# Ligand threshold for losing the cuprous oxide field

## Statement

The model admits two solids, Cu and Cu₂O, in equilibrium with an ideal solution at fixed temperature $T$ and buffered pH. Dissolved copper consists of Cu²⁺, CuL²⁺ and CuL₂²⁺, where L is a neutral diamine. Concentrations are divided by 1 mol/L; water and the solids have unit activity.

Let $H$, $m$ and $L$ be the concentrations of protons, free Cu²⁺ and free unprotonated ligand. Let $C$ be the total dissolved Cu(II) for which the potential–pH diagram is drawn. With cumulative formation constants $b_1$ and $b_2$,

$$m=\frac{C}{A},\qquad A=1+b_1L+b_2L^2 .$$

Let $K$ be the constant of

$$\mathrm{Cu+Cu^{2+}+H_2O\rightleftharpoons Cu_2O+2H^+},$$

so that $K=H^2/m$ when both solids coexist. The Cu₂O field between Cu and dissolved Cu(II) spans the potential interval

$$\Delta E=\frac{RT}{F}\ln\frac{S}{A},\qquad S=\frac{KC}{H^2},\tag{1}$$

where $R$ and $F$ are the gas and Faraday constants. **The field disappears when $A$ reaches $KC/H^2$.** For $S\le1$ it is absent even without ligand. For $S>1$ the free-ligand threshold is

$$L^*=\frac{\sqrt{b_1^2+4b_2(S-1)}-b_1}{2b_2}.\tag{2}$$

The threshold in total ligand is

$$L_{\rm tot}^*=PL^*+nC,\qquad P=1+\frac{H}{K_{a2}}+\frac{H^2}{K_{a1}K_{a2}}.\tag{3}$$

Here $K_{a1}$ and $K_{a2}$ are the acid dissociation constants of H₂L²⁺ and HL⁺. The mean ligand number $n=f_1+2f_2$ follows from the copper fractions $f_1=b_1L/A$ and $f_2=b_2L^2/A$, taken at $L^*$.

## Proof

The lower boundary of the field is $\mathrm{Cu_2O+2H^++2e^-\rightleftharpoons2Cu+H_2O}$, and the upper is $\mathrm{2Cu^{2+}+H_2O+2e^-\rightleftharpoons Cu_2O+2H^+}$. The Nernst equation gives, respectively,

$$E_1=E_1^\circ+\frac{RT}{F}\ln H,\qquad E_2=E_2^\circ+\frac{RT}{F}\ln\frac{m}{H}.$$

The oxide is stable for $E_1<E<E_2$. The second half-reaction minus the first is twice the reaction defining $K$, so $E_2^\circ-E_1^\circ=(RT/F)\ln K$. Subtraction yields (1), and the positive root of $A=S$ is (2).

Equation (3) adds the unbound ligand, $PL$, to the bound ligand, $nC$. This sum increases with $L$, because $dn/d\ln L=f_1+4f_2-n^2$ is the variance of the ligand number and is non-negative. The free and total thresholds are therefore equivalent.

## Dimensionless groups and limits

With units restored, $K$, $C$, $H$ and $L$ are concentrations, while $b_1$ and $b_2$ have concentration dimensions $-1$ and $-2$. Thus $S$ is dimensionless and $b_1/b_2$ sets a ligand scale. The five parameters of (2) collapse into one:

$$x+x^2=s,\qquad x=\frac{b_2L^*}{b_1},\qquad s=\frac{b_2(S-1)}{b_1^2}.$$

The variable $x$ equals $f_2/f_1$ at threshold.

**Small $s$** ($S$ near 1, large $b_1$ or small $b_2$). Iterating $x=s-x^2$ gives

$$L^*=\frac{S-1}{b_1}\left[1-s+O(s^2)\right].$$

**Large $s$** (large $K$, $C$, pH or $b_2$, or small $b_1$). Expanding $x=\sqrt{s+1/4}-1/2$ gives

$$L^*=\sqrt{\frac{S-1}{b_2}}\left[1-\frac{1}{2\sqrt s}+\frac{1}{8s}+O(s^{-2})\right].\tag{4}$$

**Crossovers.** The ligand-free field opens at $S=1$. The two complexes are equally abundant at threshold when $x=1$, or $s=2$. These points lie at

$$\mathrm{pH}_0=-\tfrac12\log_{10}(KC),\qquad \mathrm{pH}_\times=\mathrm{pH}_0+\tfrac12\log_{10}\left(1+\frac{2b_1^2}{b_2}\right).$$

**Local exponents.** Differentiating $\ln A=\ln S$ gives

$$n\,d\ln L^*=d\ln K+d\ln C-2\,d\ln H-f_1\,d\ln b_1-f_2\,d\ln b_2 .$$

Hence $L^*$ scales locally as $(KC)^{1/n}$ and rises by $2/n$ decades per pH unit: two where CuL²⁺ dominates and one where CuL₂²⁺ dominates.

## Scaling of the total ligand

At threshold $n=(1-1/S)\,[2-1/(1+x)]$. For $s\gg1$ and $S\gg1$, therefore, $n\to2$ and $L^*\to\sqrt{KC/b_2}/H$, so

$$L_{\rm tot}^*\simeq2C+U,\qquad U=U_0\left(1+\frac{K_{a2}}{H}+\frac{H}{K_{a1}}\right),\qquad U_0=\frac{\sqrt{KC/b_2}}{K_{a2}}.\tag{5}$$

**Dependence on pH.** For $K_{a1}\gg K_{a2}$ the unbound part $U$ has three regimes, with crossovers at $\mathrm pK_{a1}$ and $\mathrm pK_{a2}$.

| Range | Main unbound form | Leading $U$ | Leading relative correction |
|---|---|---|---|
| $H\gg K_{a1}$ | H₂L²⁺ | $U_0H/K_{a1}$ | $K_{a1}/H$ |
| $K_{a2}\ll H\ll K_{a1}$ | HL⁺ | $U_0$ | $K_{a2}/H+H/K_{a1}$ |
| $H\ll K_{a2}$ | L | $U_0K_{a2}/H$ | $H/K_{a2}$ |

The middle regime is a plateau because its net reaction, $\mathrm{Cu_2O+2HL^+\rightleftharpoons Cu+CuL_2^{2+}+H_2O}$, exchanges no free protons. Setting $dU/dH=0$ locates the minimum $U_0(1+2\sqrt{K_{a2}/K_{a1}})$ at $H=\sqrt{K_{a1}K_{a2}}$.

**Dependence on copper.** Equation (5) can be written

$$L_{\rm tot}^*\simeq2C+2\sqrt{CC_\times},\qquad C_\times=\frac{KP^2}{4b_2H^2}.$$

For $C\ll C_\times$ the threshold is $2\sqrt{CC_\times}$, with relative correction $\sqrt{C/C_\times}$. For $C\gg C_\times$ it is the stoichiometric amount $2C$, with relative correction $\sqrt{C_\times/C}$.

## Numbers for an ethylenediamine slurry

Take pH 10, 0.1 mmol/L dissolved copper and 298 K. Ethylenediamine is represented by a model diamine with assumed constants $\log_{10}b_1$ = 10.5, $\log_{10}b_2$ = 20, $\mathrm pK_{a1}$ = 7 and $\mathrm pK_{a2}$ = 10. The value $\log_{10}K$ = −4.5 is also assumed, and the results belong to this model.

Then $S$ = 3.16 × 10¹¹, and the ligand-free field is 0.680 V wide. The field opens at $\mathrm{pH}_0$ = 4.25, and the complexes cross over at $\mathrm{pH}_\times$ = 4.91. The slurry has $s$ = 3.16 × 10¹⁰, so the first correction in (4) has relative size 2.8 × 10⁻⁶.

The field closes at $L^*$ = 0.0562 mmol/L, which requires $L_{\rm tot}^*$ = 0.313 mmol/L. The copper concentration exceeds $C_\times$ = 0.0317 mmol/L, and bound ligand makes up the larger share of the total, a fraction 0.64. The plateau value is $U_0$ = 0.0562 mmol/L, and $U$ has its minimum of 0.0598 mmol/L at pH 8.5.

At the same copper concentration, the threshold varies with pH as follows.

| pH | $s$ | $n$ | $L_{\rm tot}^*$ from (3), mmol/L | $L_{\rm tot}^*$ from (5), mmol/L |
|---|---|---|---|---|
| 4.5 | 0.216 | 0.789 | 5.88 | 18.0 |
| 7 | 3.16 × 10⁴ | 1.99 | 0.312 | 0.313 |
| 8.5 | 3.16 × 10⁷ | 2.00 | 0.260 | 0.260 |
| 10 | 3.16 × 10¹⁰ | 2.00 | 0.313 | 0.313 |
| 12 | 3.16 × 10¹⁴ | 2.00 | 5.88 | 5.88 |

The first row has $s<1$ and lies outside the premises of (5). In the other rows, (5) agrees with (3) to within 1 percent.

The total ligand threshold $L_{\rm tot}^*$ from (3) and from (5) is plotted against pH for $C$ = 0.1 mmol/L, together with the unbound part $U$. Between $\mathrm pK_{a1}$ and $\mathrm pK_{a2}$ the threshold is nearly flat and lies a little above the bound amount $2C$, while on either side $U$ grows and takes over. Toward $\mathrm{pH}_0$ = 4.25 the approximation keeps rising, whereas the full result passes through a maximum and then drops, because the ligand-free field itself closes there.

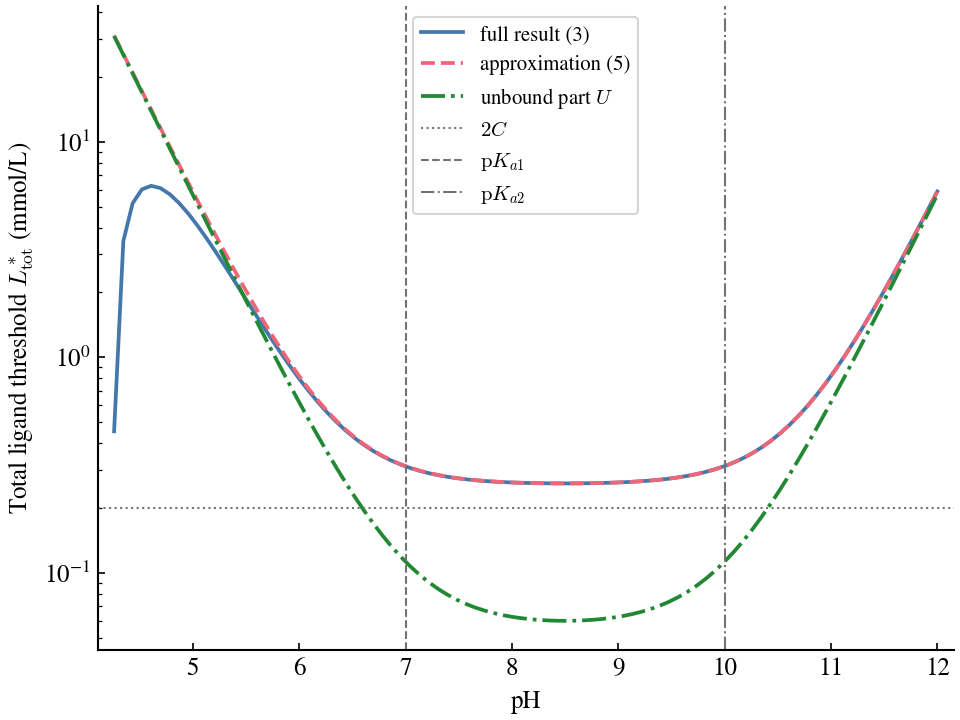

